# Transmission and interference from the Hückel Green's function

## Problem 1. From the isolated molecule to the transmission

**Lecturer:** Take a Hückel Hamiltonian $H=\alpha\mathbf 1+\beta A$ with one orthonormal π orbital per carbon and $\beta<0$. The adjacency matrix $A$ has $A_{jk}=1$ for bonded atoms and 0 otherwise. Electrons are independent and cross the molecule coherently. Two leads touch different atoms $r$ and $s$, and each adds an energy-independent self-energy $-i\gamma$, with $\gamma>0$, to the diagonal element of its atom. Under these premises the Landauer–Caroli formula gives the transmission per spin,

$$T(E)=(2\gamma)^2\,|\tilde g_{rs}|^2,\qquad \tilde g=(E-H+i\gamma P)^{-1},\tag{1}$$

where $P$ projects on atoms $r$ and $s$. Express $T$ through the Green's function of the isolated molecule, $g=(E-H)^{-1}$, at a real energy $E$ that is not an orbital energy.

### Solution

**Student:** Don't I have to invert the whole matrix again once the leads are attached?

**Lecturer:** A $2\times2$ inversion suffices. Multiply $\tilde g^{-1}=g^{-1}+i\gamma P$ by $g$ on the left and by $\tilde g$ on the right:

$$g=\tilde g+i\gamma\,gP\tilde g .$$

Because of $P$, this equation closes on the rows and columns $r,s$. Calling those blocks $g_2$ and $\tilde g_2$, we have $\tilde g_2=(\mathbf 1+i\gamma g_2)^{-1}g_2$. Since $g$ is real and symmetric,

$$(\mathbf 1+i\gamma g_2)^{-1}=\frac1D\begin{pmatrix}1+i\gamma g_{ss}&-i\gamma g_{rs}\\-i\gamma g_{rs}&1+i\gamma g_{rr}\end{pmatrix},$$

$$D=(1+i\gamma g_{rr})(1+i\gamma g_{ss})+\gamma^2g_{rs}^2 .$$

**Student:** Then $\tilde g_{rs}=[(1+i\gamma g_{ss})g_{rs}-i\gamma g_{rs}g_{ss}]/D=g_{rs}/D$, and (1) becomes

$$T=\frac{4\gamma^2g_{rs}^2}{\left|(1+i\gamma g_{rr})(1+i\gamma g_{ss})+\gamma^2g_{rs}^2\right|^2}.\tag{2}$$

## Problem 2. Zeros and bounds

**Lecturer:** Find when (2) vanishes, show that $T\le1$, and write $g_{rs}$ at $E=\alpha$ as a sum over orbitals.

### Solution

**Student:** The leads broaden the levels. Won't that fill in any zero of $g_{rs}$?

**Lecturer:** Put $\Delta=g_{rr}g_{ss}-g_{rs}^2$, so that $D=1-\gamma^2\Delta+i\gamma(g_{rr}+g_{ss})$. Its squared modulus can be arranged in two ways:

$$|D|^2=1+\gamma^2\left(g_{rr}^2+g_{ss}^2+2g_{rs}^2\right)+\gamma^4\Delta^2,$$

$$|D|^2=4\gamma^2g_{rs}^2+(1+\gamma^2\Delta)^2+\gamma^2(g_{rr}-g_{ss})^2 .$$

The first form gives $|D|\ge1$. Hence $T=0$ if and only if $g_{rs}=0$, whatever the value of $\gamma$. The second form shows that the denominator of (2) is at least as large as the numerator, so $T\le1$.

**Student:** And what is interfering when $g_{rs}$ vanishes?

**Lecturer:** The orbitals. Let $A$ have eigenvalues $x_k$ and real orthonormal eigenvectors with coefficients $c_{rk}$, so that the orbital energies are $\alpha+\beta x_k$. From now on take $E=\alpha$ and assume that $A$ is non-singular. Then $E-H=|\beta|A$, and

$$g_{rs}=\frac{(A^{-1})_{rs}}{|\beta|}=\frac1{|\beta|}\sum_k\frac{c_{rk}c_{sk}}{x_k}.\tag{3}$$

Each orbital contributes a signed amplitude. If $\alpha$ lies between the highest occupied orbital (HOMO) and the lowest unoccupied one (LUMO), then $x_{\rm H}>0>x_{\rm L}$. These two terms reinforce each other when their products $c_rc_s$ have opposite signs, and oppose each other when the products have the same sign. We call this the frontier rule.

## Problem 3. Alternant molecules

**Lecturer:** In an alternant the atoms fall into two classes, starred and unstarred, and every bond joins different classes. Find $T(\alpha)$ for contacts within a class and across the classes.

### Solution

**Student:** With the starred atoms listed first, $A$ has two off-diagonal blocks, $B$ and $B^{\mathsf T}$. But how can I invert $B$ if the classes differ in size?

**Lecturer:** The rank of $A$ is twice that of $B$. A non-singular $A$ therefore requires classes of equal size $n$ and $\det B\ne0$. Writing $B^{-\mathsf T}$ for the transpose of $B^{-1}$,

$$A=\begin{pmatrix}0&B\\B^{\mathsf T}&0\end{pmatrix},\qquad A^{-1}=\begin{pmatrix}0&B^{-\mathsf T}\\B^{-1}&0\end{pmatrix}.\tag{4}$$

So $g_{rs}=0$ and $T(\alpha)=0$ within a class.

**Student:** How does the whole sum (3) manage to cancel?

**Lecturer:** Reversing the signs of the unstarred coefficients turns an eigenvector with eigenvalue $x$ into a partner with eigenvalue $-x$. Within a class the partners have the same product $c_rc_s$, so their terms cancel. Across the classes the product changes sign along with $x$, so their terms are equal.

The diagonal elements $g_{rr}$ and $g_{ss}$ also vanish by (4). Across the classes, (2) therefore reduces to

$$T(\alpha)=\frac{4z^2}{(1+z^2)^2},\qquad z=\gamma|g_{rs}|.\tag{5}$$

## Problem 4. Counting Kekulé structures

**Lecturer:** Let $G$ be the graph of a non-singular alternant, and let $G-r-s$ be what remains after deleting a starred atom $r$ and an unstarred atom $s$. Obtain $|g_{rs}|$ from the Kekulé structures of these two graphs. Apply the result to benzene and benzocyclobutadiene.

### Solution

**Lecturer:** A non-zero term in the permutation expansion of $\det B$ pairs each starred atom with a different unstarred neighbour. It is thus a Kekulé structure, and it carries the sign of its permutation. With $K_+$ positive and $K_-$ negative structures, define the algebraic structure count

$$\mathrm{ASC}(G)=|K_+-K_-|=|\det B|,$$

and give the empty graph the count 1. By Cramer's rule, $(B^{-1})_{sr}$ is, up to sign, the determinant of $B$ without row $r$ and column $s$, divided by $\det B$. That smaller matrix is the block $B$ of $G-r-s$. Hence

$$|g_{rs}|=\frac{\mathrm{ASC}(G-r-s)}{|\beta|\,\mathrm{ASC}(G)}.\tag{6}$$

**Student:** Why keep the signs? Wouldn't the plain number of structures do?

**Lecturer:** Two structures that differ around one ring of $2m$ atoms differ by a cyclic permutation of $m$ elements, whose sign is $(-1)^{m-1}$. They add for a ring of six or ten atoms and cancel for a ring of four.

**Student:** Then benzene has $\mathrm{ASC}=2$. Deleting an ortho pair leaves a butadiene chain, and deleting a para pair leaves two ethylenes, each graph with count 1. Both pairs have $|g_{rs}|=1/(2|\beta|)$. With $y=\gamma/|\beta|$, equation (5) gives

$$T(\alpha)=\frac{16y^2}{(4+y^2)^2}.\tag{7}$$

A meta pair lies within one class and has $T(\alpha)=0$. I still haven't needed a minus sign.

**Lecturer:** For benzocyclobutadiene, number an eight-membered ring from 1 to 8 and add the bond 1–6. Of its three Kekulé structures, two differ around the six-membered ring, and the third differs from one of those around the four-membered ring. So $\mathrm{ASC}=|2-1|=1$.

Deleting atoms 7 and 8 leaves benzene, so $|g_{78}|=2/|\beta|$. Deleting atoms 2 and 5 leaves ethylene and cyclobutadiene. That graph has two Kekulé structures of opposite sign, so $g_{25}=0$, although the contacts belong to different classes.

## Problem 5. Bonds within a class

**Lecturer:** Add bonds between unstarred atoms of a non-singular alternant, and collect them in a symmetric $n\times n$ block $C$. Find the new inverse, and decide whether $\alpha$ still lies between HOMO and LUMO for $2n$ π electrons.

### Solution

**Student:** The pairing argument of Problem 3 used the absence of such bonds. Why should any zero survive?

**Lecturer:** One diagonal block of $A$ is still zero. Multiplying out confirms that

$$A=\begin{pmatrix}0&B\\B^{\mathsf T}&C\end{pmatrix},\qquad A^{-1}=\begin{pmatrix}X&B^{-\mathsf T}\\B^{-1}&0\end{pmatrix},\qquad X=-B^{-\mathsf T}CB^{-1}.\tag{8}$$

The lower left block of the product is $B^{\mathsf T}X+CB^{-1}$, and its vanishing fixes $X$. The elements among unstarred atoms remain zero. The elements across the classes keep the values (6) of the parent alternant.

**Student:** So a bond between unstarred atoms changes the elements between starred atoms? That looks backwards.

**Lecturer:** Read $X$ from left to right. The parent's Green's function connects a starred atom to an unstarred one, $C$ crosses the new bond, and the parent's Green's function leads back to a starred atom.

For the position of $\alpha$, exchange the two block columns of $A$. The matrix becomes block triangular, so $\det A=(-1)^n(\det B)^2$, independent of $C$. As $C$ is switched on continuously, no eigenvalue passes through zero. The parent has $n$ positive and $n$ negative eigenvalues by pairing, and so does the new molecule. Thus $\alpha$ stays between HOMO and LUMO.

## Problem 6. The Green's function of azulene

**Lecturer:** Model azulene as the ten-membered ring 1, 2, 3, 3a, 4, 5, 6, 7, 8, 8a with the additional bond 3a–8a. Assume the same $\alpha$ on all atoms and the same $\beta$ on all bonds. Find $g(\alpha)$, and test the frontier rule on the pairs (1,3) and (5,7).

### Solution

**Student:** Its five- and seven-membered rings make it non-alternant, but the perimeter is alternant. I star 1, 3, 4, 6 and 8. The atoms 2, 3a, 5, 7 and 8a are unstarred, so the bridge lies in $C$ and (8) applies.

The perimeter has $\mathrm{ASC}=2$. Deleting one atom of each class leaves chains with even numbers of atoms, with one Kekulé structure in all. By (6), every element across the classes has modulus $1/(2|\beta|)$. But how do I get the signs that $X$ needs?

**Lecturer:** Let $b(d)$ be the element of the perimeter's inverse adjacency matrix between atoms $d$ bonds apart. The equation $AA^{-1}=\mathbf 1$ for the ring requires $2b(1)=1$, $b(1)+b(3)=0$ and $b(3)+b(5)=0$. So $b(1)=b(5)=\tfrac12$ and $b(3)=-\tfrac12$. In the order 1, 3, 4, 6, 8, the columns of $B^{-\mathsf T}$ belonging to 3a and 8a are

$$u=\tfrac12(-1,1,1,-1,1)^{\mathsf T},\qquad v=\tfrac12(1,-1,1,-1,1)^{\mathsf T}.$$

The bridge can be crossed in either direction, which gives two terms:

$$X=-(uv^{\mathsf T}+vu^{\mathsf T})=\frac12\begin{pmatrix}1&-1&0&0&0\\-1&1&0&0&0\\0&0&-1&1&-1\\0&0&1&-1&1\\0&0&-1&1&-1\end{pmatrix}.\tag{9}$$

The two terms cancel when one contact is in $\{1,3\}$ and the other is in $\{4,6,8\}$. They add within either set.

**Student:** Couldn't I have read this from the HOMO and LUMO?

**Lecturer:** Diagonalising $A$ gives $x_{\rm H}$ = 0.477 and $x_{\rm L}$ = −0.400. The contributions to $|\beta|g_{rs}$ in (3) are:

| Contacts | HOMO | LUMO | Other eight orbitals | Sum |
|---|---|---|---|---|
| (1,3) | -0.617 | -0.010 | 0.127 | $-1/2$ |
| (5,7) | -0.236 | -0.026 | 0.262 | $0$ |

For both pairs the frontier terms reinforce each other. For (1,3) their sum has the sign of the full element. For (5,7) the other eight orbitals cancel them, so the frontier rule misses this zero.

## Problem 7. The transmission of azulene

**Lecturer:** Find $T(\alpha)$ for all 45 pairs of contact atoms and compare with the ring without its bridge. Evaluate the results for the assumed model parameters $|\beta|$ = 2.5 eV and $\gamma$ = 0.5 eV, so that $y$ = 0.20.

### Solution

**Student:** Across the classes $g_{rs}$ is that of the bare ring, with the same modulus as in benzene. Can't I reuse (7)?

**Lecturer:** For the bare ring you can. In azulene, (9) gives each starred atom a diagonal element $\pm1/(2|\beta|)$, and this enters the denominator of (2). With one starred and one unstarred contact, $D=1+y^2/4\pm iy/2$ and the numerator is $y^2$, so

$$T_{\rm across}=\frac{16y^2}{16+12y^2+y^4}.\tag{10}$$

This lies below (7), because the denominator is larger by $4y^2$.

For two starred contacts with $X_{rs}\ne0$, the two diagonal elements are equal and have the same modulus as $g_{rs}$. Then $D=(1\pm iy/2)^2+y^2/4=1\pm iy$, and

$$T_{\rm starred}=\frac{y^2}{1+y^2}.\tag{11}$$

All remaining pairs have $g_{rs}=0$. The model therefore gives:

| Contacts | Number of pairs | $T(\alpha)$, bare ring | $T(\alpha)$, azulene |
|---|---|---|---|
| across the classes, such as (2,6) | 25 | 0.0392 | 0.0388 |
| both unstarred, such as (5,7) | 10 | 0 | 0 |
| 1 or 3 with 4, 6 or 8 | 6 | 0 | 0 |
| (1,3), (4,6), (4,8), (6,8) | 4 | 0 | 0.0385 |

**Student:** The two non-zero azulene values are close. Is that an accident of the parameters?

**Lecturer:** Both (10) and (11) approach $y^2$ as $y\to0$, because their off-diagonal elements have the same modulus. They separate as $y\to\infty$, where (10) tends to 0 and (11) tends to 1.

The three non-zero transmissions at $E=\alpha$, plotted against $y$ on logarithmic axes, rise together as $y^2$ and still nearly coincide at the assumed $y$ = 0.20, but they part at stronger coupling. Across the classes, the bare ring (7) peaks at 1 and azulene (10) at $4/5$, both at $y=2$, and then they fall together. Only the transmission (11) between starred atoms of azulene keeps rising towards 1.

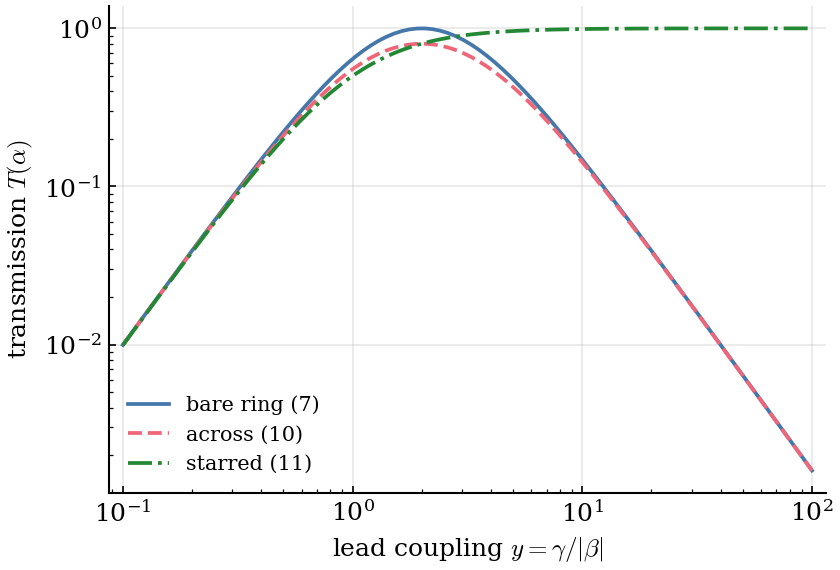

The zeros do not depend on $y$. Of the twenty same-class zeros of the ten-membered ring, azulene keeps ten through the vanishing block of (8) and six through the cancellation in (9). The bridge opens the other four: (1,3), (4,6), (4,8) and (6,8).